# Hartree–Fock energy of a sharp $\nu=1$ edge and its reconstruction criterion

## Premises and conventions

1. Electrons of charge $-e$ move in the plane $z=0$ in a field of magnitude $B$ along $-z$, with vector potential $\mathbf A=-Bx\,\hat{\mathbf y}$. The system is periodic along $y$ with length $L\to\infty$. A uniform dielectric of permittivity $\varepsilon=\varepsilon_r\varepsilon_0$ surrounds the sheet. In SI units the scales of length and energy are $\ell=\sqrt{\hbar/eB}$ and $E_C=e^2/4\pi\varepsilon\ell$.
2. The sheet is described by the Dirac model of graphene. The edge lies inside the sheet and separates $\nu=1$ from $\nu=0$: one spin–valley component of the zeroth Landau level is filled on one side and empty on the other. All other components and levels are frozen with uniform occupation, and their constant contribution to the energy of an orbital is set to zero.
3. The gate is a grounded ideal conductor parallel to the sheet at distance $d$, and $b=d/\ell$. The constant interaction of an electron with its own image is dropped. The ungated sheet is the limit $b\to\infty$, taken after sums over orbitals have become integrals.
4. The confinement comes from a fixed positive charge in the sheet with density $\tfrac12en_0\,\mathrm{erfc}(x/w)$, where $n_0=1/2\pi\ell^2$. The length $w$ is the width of the confinement.
5. The temperature is zero, and the states compared are Slater determinants of Landau-gauge orbitals centred at $x=u\ell$. The **sharp edge** has all orbitals with $u<0$ filled and all with $u>0$ empty. It is called **unstable** if another such determinant with the same number of electrons has a lower energy.

## Statement

Define the dimensionless functions

$$v(q)=\frac{1-e^{-2bq}}{q},\qquad j(s)=\int_{-\infty}^{\infty}dq\;v\!\left(\sqrt{q^2+s^2}\right)e^{-(q^2+s^2)/2},$$

$$g_\sigma(s)=\int_{-\infty}^{\infty}dq\;v(|q|)\,e^{-\sigma^2q^2/2}\cos qs,\qquad \sigma^2=\frac12\left(1+\frac{w^2}{\ell^2}\right).\tag{1}$$

The symbol $g_1$ means $g_\sigma$ at $\sigma=1$.

**A. Exchange kernel.** Two orbitals whose wave numbers differ by $k=s/\ell$ have the exchange integral $J=(E_C\ell/L)\,j(s)$. Without a gate,

$$J=\frac{e^2}{4\pi\varepsilon L}\,e^{-k^2\ell^2/4}\,K_0\!\left(\frac{k^2\ell^2}{4}\right),\tag{2}$$

where $K_0$ is the modified Bessel function of the second kind.

**B. Self-energy.** The exchange self-energy $\Sigma(u)$ of the sharp edge has the bulk and edge values

$$\Sigma(-\infty)=-IE_C,\qquad \Sigma(0)=-\tfrac12IE_C,\qquad I=\sqrt{\frac\pi2}\left[1-e^{2b^2}\mathrm{erfc}\!\left(\sqrt2\,b\right)\right].\tag{3}$$

Without a gate $I=\sqrt{\pi/2}$, and the slope diverges logarithmically at the edge:

$$\frac{d\Sigma}{du}=\frac{E_C}{2\pi}\left[\ln\frac{8}{u^2}-\gamma+O\!\left(u^2\ln|u|\right)\right],\tag{4}$$

with $\gamma$ Euler's constant. For finite $b$ the slope is finite.

**C. Orbital energy.** The sum of confinement, Hartree and exchange energies is

$$\mathcal E(u)=\mu+\frac{E_C}{2\pi}F(u),\qquad F(u)=\int_0^u\left[g_\sigma(s)-g_1(s)+j(s)\right]ds,\tag{5}$$

where $\mu=\mathcal E(0)=-IE_C/2$ is the chemical potential of the sharp edge.

**D. Reconstruction criterion.** The sharp edge is unstable if

$$\mathcal E(u)<\mu\ \text{ for some }u>0\qquad\text{or}\qquad \mathcal E(u)>\mu\ \text{ for some }u<0.\tag{6}$$

For the confinement of premise 4 the two conditions are equivalent.

**E. Critical width.** For finite $b$ there is a width $w_c>\ell$ such that (6) is met for $w>w_c$ and is not met for $w\le w_c$. At $w=w_c$ the orbital energy touches $\mu$ at a nonzero distance $u_c\ell$ from the edge:

$$F(u_c)=0,\qquad F'(u_c)=0.\tag{7}$$

## Proof

### Step 1. Orbitals and form factor

With $\boldsymbol\Pi=\mathbf p+e\mathbf A$, the Dirac Hamiltonian of one valley is

$$H=v_F\begin{pmatrix}0&\Pi_x-i\Pi_y\\ \Pi_x+i\Pi_y&0\end{pmatrix},$$

where $v_F$ is the Dirac velocity. In the other valley the two sublattices change roles. Consider

$$\psi_u(x,y)=\frac{1}{\pi^{1/4}\sqrt{L\ell}}\exp\left[\frac{iuy}{\ell}-\frac12\left(\frac x\ell-u\right)^2\right].$$

Differentiation gives $\Pi_x\psi_u=i(\hbar/\ell)(x/\ell-u)\psi_u$ and $\Pi_y\psi_u=-(\hbar/\ell)(x/\ell-u)\psi_u$. Hence $(\Pi_x+i\Pi_y)\psi_u=0$, and the spinor $(\psi_u,0)$ has zero energy. It occupies one sublattice, so its matrix elements are those of the scalar function $\psi_u$.

Periodicity spaces the values of $u$ by $2\pi\ell/L$, so that

$$\sum_u\;\to\;\frac{L}{2\pi\ell}\int du.\tag{8}$$

For a dimensionless wave vector $\mathbf q$, the $y$ integral in the matrix element of a plane wave requires $u'=u+q_y$. Completing the square in the $x$ integral then gives

$$\langle u'|e^{i\mathbf q\cdot\mathbf r/\ell}|u\rangle=\delta_{u',\,u+q_y}\;e^{-(q_x^2+q_y^2)/4}\;e^{iq_x(u+u')/2}.\tag{9}$$

### Step 2. Direct and exchange integrals

Each electron has an image of opposite charge at distance $2d$. Two electrons a distance $r$ apart therefore interact through

$$V(r)=\frac{e^2}{4\pi\varepsilon}\left(\frac1r-\frac1{\sqrt{r^2+4d^2}}\right).$$

The two-dimensional Fourier transform of $(r^2+a^2)^{-1/2}$ at wave number $Q$ is $2\pi e^{-Qa}/Q$. At $Q=q/\ell$ the transform of $V$ is thus $2\pi E_C\ell^2v(q)$, and the interaction in the periodic system is

$$V(\mathbf r)=\frac{E_C\ell}{L}\sum_{q_y}\int dq_x\;v(|\mathbf q|)\,e^{i\mathbf q\cdot\mathbf r/\ell}.$$

Let $s=u'-u$. The direct integral $D$ contains two diagonal elements (9), which set $q_y=0$ and have the product $e^{-q_x^2/2}e^{-iq_xs}$. The exchange integral $J$ contains the squared modulus of the off-diagonal element, which sets $q_y=s$ and equals $e^{-(q_x^2+s^2)/2}$. By the definitions (1),

$$D(s)=\frac{E_C\ell}{L}\,g_1(s),\qquad J(s)=\frac{E_C\ell}{L}\,j(s).\tag{10}$$

Both functions are even. Moreover $j(0)=g_1(0)$, so an electron does not interact with itself.

Without a gate $v(q)=1/q$. Substitute $q=|s|\sinh t$ in $j$ and use $\cosh^2t=\tfrac12(1+\cosh2t)$:

$$j(s)=\int_{-\infty}^{\infty}dt\;e^{-\frac12s^2\cosh^2t}=e^{-s^2/4}\int_0^\infty d\tau\;e^{-\frac14s^2\cosh\tau}=e^{-s^2/4}K_0\!\left(\frac{s^2}{4}\right).$$

Here $\tau=2t$, and the last equality is the integral representation of $K_0$. Since $E_C\ell=e^2/4\pi\varepsilon$, this proves A.

### Step 3. Hartree–Fock energy

Let $U(u)$ be the confinement energy averaged over the orbital $u$. A determinant with occupations $n_u\in\{0,1\}$ has the energy

$$E_{\rm tot}=\sum_un_uU(u)+\frac12\sum_{u,u'}n_un_{u'}\left[D(u-u')-J(u-u')\right].\tag{11}$$

The Fock operator of such a determinant conserves the wave number along $y$. The active component has one orbital for each wave number, so the operator is diagonal and the determinant is self-consistent. The eigenvalues are

$$\mathcal E(u)=U(u)+\sum_{u'}n_{u'}\left[D(u-u')-J(u-u')\right].$$

For the sharp edge, $u'<0$ means that $s=u-u'$ runs from $u$ to $\infty$. Equations (8) and (10) give $\mathcal E=U+E_H+\Sigma$, with

$$E_H(u)=\frac{E_C}{2\pi}\int_u^\infty g_1(s)\,ds,\qquad \Sigma(u)=-\frac{E_C}{2\pi}\int_u^\infty j(s)\,ds.\tag{12}$$

### Step 4. Exchange self-energy

For $u\to-\infty$ the integral in $\Sigma$ covers the whole $(q,s)$ plane. In polar coordinates with radius $\rho$,

$$I=\frac1{2\pi}\int_{-\infty}^\infty j(s)\,ds=\int_0^\infty\left(1-e^{-2b\rho}\right)e^{-\rho^2/2}\,d\rho.$$

The first term is $\sqrt{\pi/2}$. Completing the square turns the second into $-\sqrt{\pi/2}\,e^{2b^2}\mathrm{erfc}(\sqrt2\,b)$, whose magnitude is below $\int_0^\infty e^{-2b\rho}d\rho=1/2b$ and vanishes as $b\to\infty$. Because $j$ is even, the integral from $0$ to $\infty$ is half the whole. This proves (3).

By (12) the slope is $d\Sigma/du=E_Cj(u)/2\pi$. Without a gate, the expansion $K_0(\zeta)=-\ln(\zeta/2)-\gamma+O(\zeta^2\ln\zeta)$ at $\zeta=u^2/4$ gives (4). With a gate, $0<v(q)<2b$ for $q>0$, and therefore

$$0<j(u)<2b\sqrt{2\pi},\qquad 0<I<2b.\tag{13}$$

The slope is then bounded, which completes B.

### Step 5. Confinement and Hartree energy

Integrating $V$ along a line at distance $t\ell$ gives $E_C\ell\,\lambda(t)$, where

$$\lambda(t)=\ln\left(1+\frac{4b^2}{t^2}\right)=\int_{-\infty}^\infty v(|q|)\,e^{iqt}\,dq.$$

Let $G_\sigma$ be the normalised Gaussian of variance $\sigma^2$, whose Fourier transform is $e^{-\sigma^2q^2/2}$. The convolution theorem gives

$$g_\sigma(s)=\int_{-\infty}^\infty\lambda(t)\,G_\sigma(s-t)\,dt>0,\qquad \int_0^\infty g_\sigma(s)\,ds=\pi v(0)=2\pi b.\tag{14}$$

Divide the positive charge into lines parallel to $y$ and use $n_0\ell^2=1/2\pi$. An electron at $x=\xi\ell$ then has the potential energy

$$-\frac{E_C}{2\pi}\int_{-\infty}^\infty\lambda(\xi-\xi')\;\tfrac12\,\mathrm{erfc}\!\left(\frac{\xi'\ell}{w}\right)d\xi'.$$

The derivative of the profile $\tfrac12\mathrm{erfc}(\xi'\ell/w)$ is minus a normalised Gaussian of variance $w^2/2\ell^2$. Averaging over $|\psi_u|^2$ is a further convolution with a Gaussian of variance $1/2$. Variances add under convolution, so $dU/du=E_Cg_\sigma(u)/2\pi$ with the $\sigma$ of (1). Since $U$ vanishes far outside the edge,

$$U(u)=-\frac{E_C}{2\pi}\int_u^\infty g_\sigma(s)\,ds.\tag{15}$$

By (14), $U(0)=-bE_C$ and $E_H(0)=bE_C$. These cancel and leave $\mathcal E(0)=\Sigma(0)$. This is the energy needed to add an electron at the boundary of the filled region, that is, $\mu$. Subtracting it from the sum of (12) and (15) gives (5) and proves C.

### Step 6. Instability

Move one electron from $u_1<0$ to $u_2>0$. By (11), removing it changes the energy by $-\mathcal E(u_1)$. Inserting it at $u_2$ costs $\mathcal E(u_2)$ less the interaction with the electron that is now missing from $u_1$:

$$\Delta E=\mathcal E(u_2)-\mathcal E(u_1)-\frac{E_C\ell}{L}\left[g_1(u_2-u_1)-j(u_2-u_1)\right].\tag{16}$$

The bracket is bounded for finite $b$, so the last term vanishes as $L\to\infty$.

The function $\mathcal E$ is continuous. If $\mathcal E(u_2)<\mu$, choosing $u_1$ close enough to zero makes $\Delta E<0$. If $\mathcal E(u_1)>\mu$, choosing $u_2$ close enough to zero does the same. The integrand in (5) is even, so $F$ is odd, and each condition in (6) amounts to $F(u)<0$ for some $u>0$. This proves D.

Conversely, let $F(u)>0$ for all $u>0$. Moving a fixed number of electrons between orbitals at fixed nonzero $u$ then raises the energy as $L\to\infty$, because each orbital contributes a positive amount and the finitely many corrections of the form in (16) vanish.

### Step 7. Critical width

Equation (1) implies $\partial g_\sigma/\partial(\sigma^2)=\tfrac12g_\sigma''$, and $g_\sigma'(0)=0$ by symmetry. Insert this in (5) and integrate (14) by parts:

$$\frac{\partial F(u)}{\partial(\sigma^2)}=\frac12g_\sigma'(u)=\frac12\int_0^\infty\lambda'(t)\left[G_\sigma(u-t)-G_\sigma(u+t)\right]dt.$$

For $u,t>0$ the bracket is positive, while $\lambda'(t)=-8b^2/[t(t^2+4b^2)]$ is negative. Hence $F(u)$ falls strictly with increasing $w$ at each $u>0$.

At $w=\ell$ one has $\sigma=1$, and $F(u)=\int_0^uj\,ds$ is positive for $u>0$. For $w\to\infty$, the bound $g_\sigma\le4\pi b/(\sqrt{2\pi}\,\sigma)$ from (14) shows that $F(u)\to\int_0^u(j-g_1)\,ds$. At large $u$ this integral tends to $\pi(I-2b)$, which is negative by (13). The widths that satisfy (6) therefore form an interval $w>w_c$.

To locate the onset, use $j(0)=g_1(0)$ and (14):

$$F'(0)=g_\sigma(0)>0,\qquad F(\infty)=\pi I>0.$$

For widths slightly above $w_c$, the negative values of $F$ on $u>0$ are thus confined to a bounded interval that stays away from zero. By continuity, at $w=w_c$ the function $F$ has a zero $u_c$ in that interval and is nowhere negative on $u>0$. This zero is a minimum, which gives (7). No such zero exists at $w=\ell$, so $w_c>\ell$. This proves E.

The parameters of $F$ are $b$ and $w/\ell$. Consequently $w_c/\ell$ is a function of $d/\ell$ and does not depend on the permittivity.

## Numerical illustration: graphene with a graphite gate

Take $B=$ 10 T and a graphite gate at $d=$ 10 nm, modelled as the ideal conductor of premise 3. The relative permittivity is assumed to be $\varepsilon_r=$ 4. The values below are those of this model. The scales are $\ell=$ 8.11 nm, $b=$ 1.23 and $E_C=$ 44.4 meV.

| Quantity | Formula | Value |
|---|---|---|
| Bulk self-energy without gate | $-\sqrt{\pi/2}\,E_C$ | −55.6 meV |
| Bulk self-energy with gate | $-IE_C$ | −39.7 meV |
| Edge self-energy with gate, equal to $\mu$ | $-IE_C/2$ | −19.9 meV |
| Slope of the self-energy at the edge, with gate | $E_Cj(0)/2\pi\ell$ | 2.80 meV/nm |
| Bulk Hartree energy | $2bE_C$ | 109 meV |

The terms of $F$ reduce to single integrals. For $g_\sigma$, integrate the cosine in (1) over $s$. For $j$, note that a circle of radius $\rho=\sqrt{p^2+u^2}$ in the $(q,s)$ plane lies in the region $s>u>0$ over the angle $2\arctan(p/u)$, and that $\rho\,d\rho=p\,dp$. Thus

$$\int_0^ug_\sigma\,ds=2\int_0^\infty v(q)\,e^{-\sigma^2q^2/2}\,\frac{\sin qu}{q}\,dq,$$

$$\int_0^uj\,ds=\pi I-2\int_0^\infty p\,v(\rho)\,e^{-\rho^2/2}\arctan\frac pu\;dp.$$

Solving (7) with these expressions by iteration from the starting value $u=$ 2.3 gives $u_c=$ 2.32 and $\sigma_c=$ 4.85. The critical width is $w_c=\ell\sqrt{2\sigma_c^2-1}=$ 55.0 nm, and the orbital energy touches $\mu$ at a distance of 18.8 nm from the edge.

The next table gives the change of each energy between the edge and the orbital $u_c$, in meV. It lists the critical width and two assumed widths, 40 nm and 80 nm.

| $w$ (nm) | Confinement | Hartree | Exchange | $\mathcal E(u_c)-\mu$ |
|---|---|---|---|---|
| 40 | 21.18 | -36.54 | 19.69 | 4.33 |
| 55.0 | 16.85 | -36.54 | 19.69 | 0 |
| 80 | 12.47 | -36.54 | 19.69 | -4.38 |

The width of 40 nm lies below $w_c$, so the criterion (6) is not met. At 80 nm the fall of the Hartree energy exceeds the combined rise of confinement and exchange. By (16), moving one electron from $-u_c$ to $u_c$ then lowers the energy by 8.75 meV, and the sharp edge is unstable.

The orbital centre $u$ runs over the empty side of the edge in the figure, which shows $\mathcal E(u)-\mu$ from (5) for the three widths of the table at $B=$ 10 T, $d=$ 10 nm and $\varepsilon_r=$ 4. The orbital energy stays above $\mu$ for $w=$ 40 nm and touches it at $u_c=$ 2.32 for $w_c=$ 55.0 nm. For $w=$ 80 nm it still rises at first, but then falls below $\mu$ over an interval separated from the edge, where the criterion (6) is met.

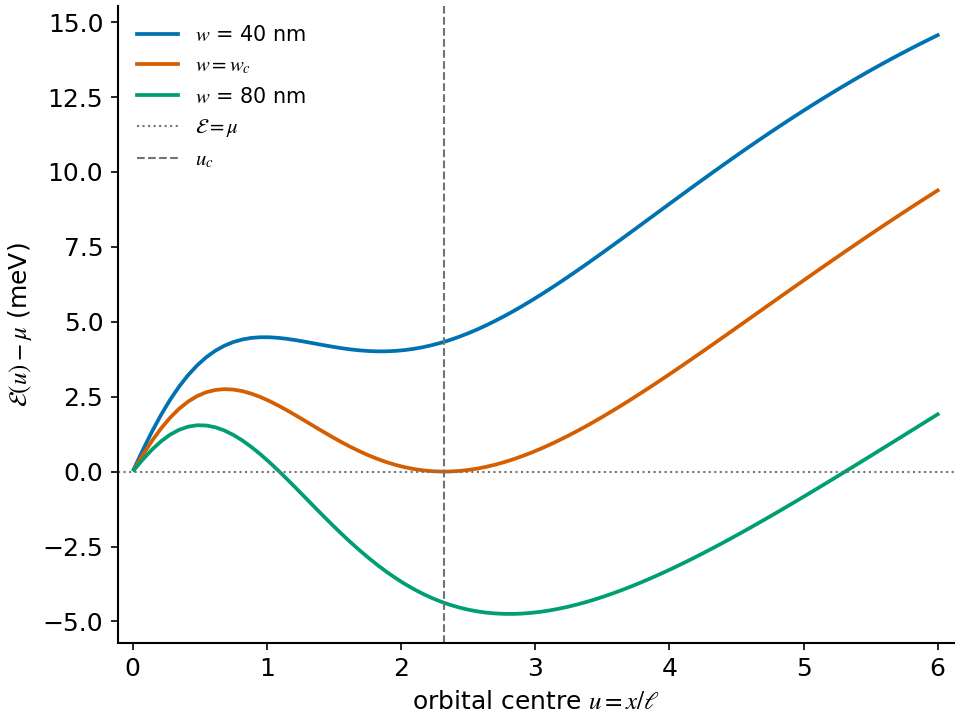

